Viscous gas loading as a false ALD mass step: limits and scaling

1. What the crystal reads

I take one face of a shear-mode crystal microbalance as the plane z = 0, moving along itself with velocity U exp(iωt), where ω = 2πf. Gas fills the gap up to the deposition head, a parallel wall at rest at z = h. With σ the shear stress in the gas, the load impedance is Z = −σ(0)/U. A rigid film of areal mass μ needs a force iωμU per area and so adds iωμ to Z. I therefore define the apparent areal mass as

m = Im Z/ω.   (1)

I assume that the instrument reports this quantity, that f can be held constant in evaluating it, and that the crystal itself does not respond to pressure. Any change of Im Z caused by the gas is then booked as deposited mass.

The gas is ideal, has molecular mass M and stays at the wall temperature T. Its viscosity η is independent of the pressure p. With v = √(2k_BT/M), its density is ρ = 2p/v². I treat pressure changes as quasi-static, using the steady periodic flow at each p. The velocity u(z) is parallel to the face and obeys momentum balance and a linear stress law with relaxation time τ:

iωρu = dσ/dz,   (1 + iωτ)σ = η du/dz.   (2)

At both walls the gas slips in proportion to the stress, with slip length b:

u(0) − U = (b/η)σ(0),   u(h) = −(b/η)σ(h).   (3)

I close the model with the assumed laws τ = η/p and b = avτ, where a is an assumed constant. All low-pressure results below belong to this model. By the continuum regime I mean the limit in which τ and b drop out.

2. Dimensional analysis

For a continuum gas with no opposite wall, m depends on ρ, η and ω. A product ρ^α η^β ω^γ has the dimension of mass per area if α + β = 1, 3α + β = 2 and β + γ = 0. Hence m is a pure number times √(ρη/ω). The corresponding length is the viscous depth δ = √(2η/(ρω)).

The full problem relates six dimensional quantities, m, p, η, v, ω and h, in three base dimensions. That leaves three groups besides a. I choose m/m*, P and H:

m* = η/v,   p* = ηω,   P = p/p* = 1/(ωτ),   H = h/δ.   (4)

In these variables δ = v/(ω√P) and b/δ = a/√P. Slip thus enters at order 1/√P and relaxation at order 1/P. A pressure step brings one more group, its relative size. I define each crossover as the point where the two leading asymptotes meet.

3. General solution

Equations (2) give d²u/dz² = k²u with k² = iωρ(1 + iωτ)/η. I write

q = √((1 − iP)/2),   Re q > 0.

Then k = 2iωq/v has a positive real part, and the wave impedance is Z_w = ηk/(1 + iωτ) = p/(vq). With ζ = bZ_w/η = a/q, the profile that meets the condition at z = h is, up to a constant factor,

u = sinh k(h − z) + ζ cosh k(h − z),

σ = −Z_w [cosh k(h − z) + ζ sinh k(h − z)].

The condition at z = 0 fixes U = (1 + ζ²) sinh kh + 2ζ cosh kh. Dividing −σ(0) by U gives

Z = Z_w (1 + ζ tanh kh)/[2ζ + (1 + ζ²) tanh kh].   (5)

4. Continuum gas, wide gap: the size of the step

For P → ∞ and H → ∞, I have ζ → 0, k → (1 + i)/δ and tanh kh → 1. So Z = (1 + i)η/δ, and the apparent mass is

m_c = η/(ωδ) = ρδ/2 = √(ρη/(4πf)) = m*√P.   (6)

The crystal weighs the gas in a layer of thickness δ/2. At fixed temperature, a change from p₁ to p₂ gives the false step

Δm_c = √(Mη/(4πf k_BT)) (√p₂ − √p₁).   (7)

A pressure rise reads as growth and a fall as etching.

With r = (p₂ − p₁)/p₁, the step is m_c(p₁)(√(1 + r) − 1). The bracket is (r/2)(1 − r/4 + …) for small r and √r (1 − 1/√r + …) for large r. The linear and square-root regimes cross at r = 4.

For a ripple of peak-to-peak size Δp about p₀, I put ε = Δp/p₀ and take the pressures p₀(1 ± ε/2). The even powers cancel in the difference:

Δm_c = m_c(p₀)(ε/2)(1 + ε²/32 + …).   (8)

To leading order the false step scales as Δp √(Mη/(p₀fT)). If the ripple is sinusoidal, the quadratic term of the square root has a nonzero time average and shifts the mean reading by −m_c(p₀)ε²/64.

Since m depends on the present pressure and not on its past, the false steps of a closed pressure cycle sum to zero. A growth per cycle taken from two readings N cycles apart, both within the ripple, is therefore wrong by at most Δm_c/N. A single step synchronous with the full pressure swing carries the whole of Δm_c.

5. The gap

Letting P → ∞ at fixed H turns (5) into Z = ηk coth kh with k = (1 + i)/δ. Its imaginary part gives

m = m_c G(H),   G = (sinh 2H − sin 2H)/(cosh 2H − cos 2H).   (9)

For large H, I keep the first power of exp(−2H):

G ≈ 1 + 2 exp(−2H)(cos 2H − sin 2H).

For small H, with y = 2H, the numerator is (y³/3)(1 + y⁴/840 + …) and the denominator is y²(1 + y⁴/360 + …). Hence G = (2H/3)(1 − 8H⁴/315 + …), and

m = (ρh/3)(1 − 8H⁴/315 + …).

A narrow gap loads the crystal with one third of the gas it holds. The leading term is linear in p and independent of η and f. The two asymptotes of m cross at H = 3/2.

A small step is governed by the slope. Both m_c and H grow as √p, so

p dm/dp = (m_c/2)(G + H dG/dH).

The last bracket is (4H/3)(1 − 8H⁴/105 + …) for small H. For large H it approaches 1 + 2 exp(−2H)[(1 − 4H) cos 2H − sin 2H]. The crossover of the step is thus at H = 3/4, half the value for the mass itself.

6. Pressure and slip

Now I let h → ∞ first, at arbitrary P. Equation (5) becomes Z = Z_w/(1 + ζ), or

Z/(ωm*) = P/(a + q).   (10)

To separate the parts I write q = X − iY, with R = √(1 + P²), X = √(R + 1)/2 and Y = P/(4X). Then

m = m* w(P),   w = PY/(a² + 2aX + R/2).   (11)

Large P. Here q = √P √(1 + i/P)/(1 + i), so the right side of (10) is (1 + i)√P divided by 1 + (1 + i)a/√P + i/(2P) + O(P⁻²). The geometric series gives

Z/(ωm*) = (1 + i)√P − 2ia + (i − 1)(2a² − 1/2)/√P + (4a³ − 2a)/P + O(P^(−3/2)).   (12)

The term in 1/P is real, so

w = √P − 2a + (2a² − 1/2)/√P + O(P^(−3/2)).

The first correction to the mass is −2am* = −ρb. It does not depend on pressure, because ρ grows as p while b falls as 1/p. It therefore cancels from every pressure step, and the slope is

p dm/dp = (m_c/2)[1 − (2a² − 1/2)/P + O(P⁻²)].   (13)

The relative correction is of order 1/√P for the baseline but of order 1/P for the step. In the step, slip supplies the 2a² and relaxation the −1/2, and the two cancel at a = 1/2.

Small P. I put c = 1 + a√2. Then X = (1 + P²/8 + …)/√2, and the denominator of (11) is c²/2 + (c + 1)P²/8 + …. This gives

w = [P²/(c²√2)] [1 − (1/8 + (c + 1)/(4c²))P² + …].   (14)

In this regime the step goes as p₂² − p₁². The asymptotes √P and P²/(c²√2) cross at

P_x = (c²√2)^(2/3).

Slip at fixed P. For small a, (11) gives w = (2PY/R)(1 − 4aX/R + …). For large a it gives w = (PY/a²)(1 − 2X/a + …), so strong slip decouples the gas from the face. The crossover is a = √(R/2), which for large P means b = δ/√2.

The largest step. The slope dw/dP vanishes in proportion to P at small P and as 1/(2√P) at large P. It has a maximum S in between, which depends on a. Integrating the slope over a pressure interval Δp, and using m*/p* = 1/(ωv), I get

Δm ≤ S Δp/(ωv).   (15)

This wide-gap bound holds at every mean pressure and does not contain the viscosity.

7. Separating gas from film

A rigid film adds nothing to Re Z. The gas does, and I express that part as a mass, m_R = Re Z/ω. In the limit (6), m_R equals m_c, so the difference m − m_R retains the film and loses the gas.

At finite P, the real part of (12) gives p dm_R/dp = (m_c/2)[1 + (2a² − 1/2)/P + O(P^(−3/2))]. Subtracting this from (13), I find for a small step

Δm − Δm_R = −Δm_c [(4a² − 1)/P + O(P^(−3/2))].   (16)

The subtraction lowers the false step by one order in 1/P.

8. Numbers for a spatial ALD head

I take a mean pressure of 1 bar and a ripple of 20 mbar peak to peak, with T = 450 K, f = 6 MHz and M = 28 amu. The assumed parameters are η = 2.5 × 10⁻⁵ Pa s, a = 1 and h = 200 µm. For comparison I assume a film that grows by 0.1 nm per cycle at a density of 3 g/cm³, so that one cycle adds μ = 30 ng/cm². The results are those of this model system.

The scales are ρ = 0.748 kg/m³, v = 517 m/s, δ = 1.33 µm, b = 129 nm, m* = 4.84 ng/cm² and p* = 9.42 mbar. The groups are ε = 0.020, P = 106 and H = 150. The head thus sits on the small-step, high-pressure, wide-gap side of the crossovers.

Equation (6) gives a baseline of 49.8 ng/cm², and (7) gives a false step of 0.498 ng/cm². That is 1.66 percent of a cycle, or 1.66 pm of apparent film. The relative nonlinear correction in (8) is 1.25 × 10⁻⁵, and a sinusoidal ripple shifts the mean by −3.11 × 10⁻⁴ ng/cm².

To keep the step below 1 percent of a cycle, the linear term of (8) requires a ripple under 12.0 mbar, which the given ripple exceeds. Imitating a whole cycle takes r = (1 + μ/m_c)² − 1, a rise of 1.57 bar from p₀.

With slip and relaxation, (11) gives a baseline of 40.8 ng/cm² and a step of 0.491 ng/cm². The baseline has dropped by 18.0 percent and the step by 1.38 percent; the leading term in (13) predicts 1.41 percent for the step. With an assumed a = 2 instead, the baseline is 33.8 ng/cm² and the step is 0.467 ng/cm².

Returning to a = 1, the subtraction of m_R leaves −0.0123 ng/cm² according to (10). The leading term of (16) gives −0.0141 ng/cm².

Moving one parameter at a time, I find the crossovers at these places:

Gap: H = 3/2 at h = 2.00 µm for the mass, and H = 3/4 at h = 0.998 µm for the step, both from the continuum form (9).

Pressure: P_x = 4.08, or p = 38.5 mbar. There h Re k is still 26.1, so on pumping down the gas reaches this crossover while the gap is still wide.

Slip: a = 7.28.

Frequency: H = 3/2 at f = 9η/(4πρh²) = 598 Hz, and P = P_x at 156 MHz. The leading mass is independent of f below the first, falls as 1/√f between the two, and falls as 1/f² above the second.

For the same 20 mbar ripple at lower mean pressures, the steps in ng/cm² are:

p₀ in mbar | P | step from (7) | step from (11)
1000 | 106 | 0.498 | 0.491
300 | 31.8 | 0.910 | 0.869
100 | 10.6 | 1.58 | 1.39
30 | 3.18 | 2.92 | 1.94

Maximising dw/dP numerically gives S = 0.195 at P = 2.20. By (15), this ripple cannot produce more than 2.00 ng/cm² in a wide gap, or 6.66 percent of a cycle, at any mean pressure.

The plot below shows the wide-gap false step against mean pressure for the same 20 mbar ripple, with T, f, M and η held fixed. Near 1 bar the steps from (11) lie close to the continuum step (7), but on pumping down they pass through a maximum and fall, while (7) keeps rising. For a = 1 the maximum lies just under the bound (15), and the stronger slip of a = 2 lowers it further.

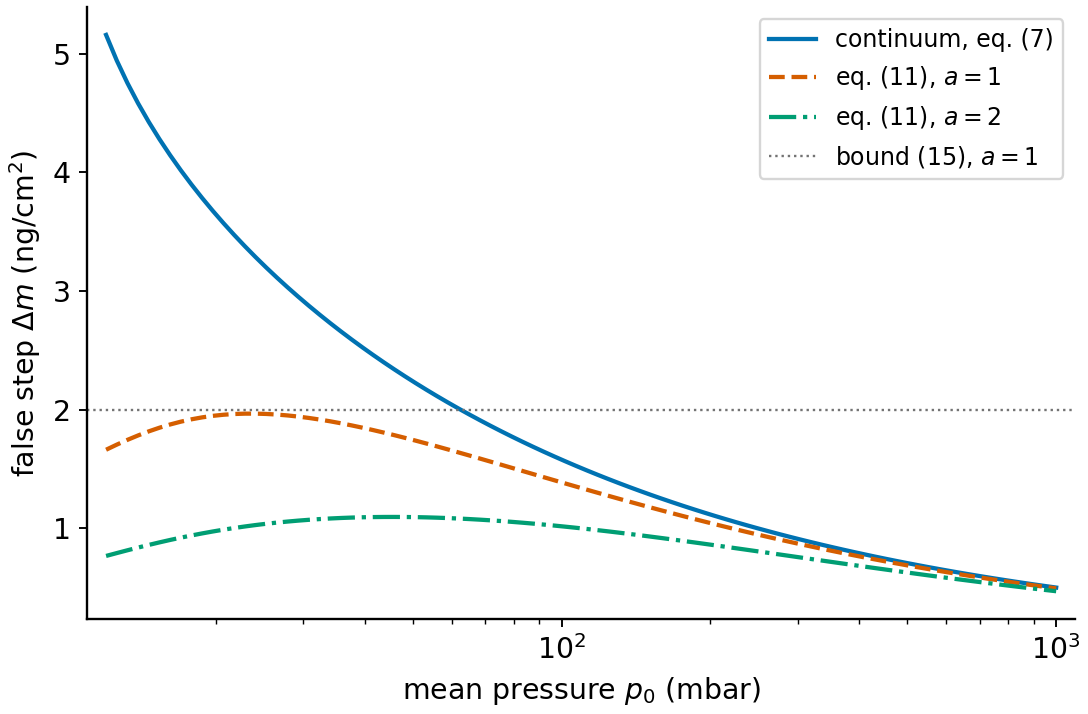

Finally, (6) converts other disturbances into an equivalent ripple. With an assumed law η ∝ Tⁿ and n = 0.7, and with M varied at fixed η,

d ln m_c = (1/2)[d ln p + d ln M − (1 − n) d ln T].

To first order, cooling the gas by εT/(1 − n) = 30 K gives the same step as the ripple. Treating a mixture as one gas of mean molecular mass, so does replacing a mole fraction ε/(M′/M − 1) = 1.27 percent of the gas by a precursor of mass M′ = 72 amu, with no molecule bound to the surface.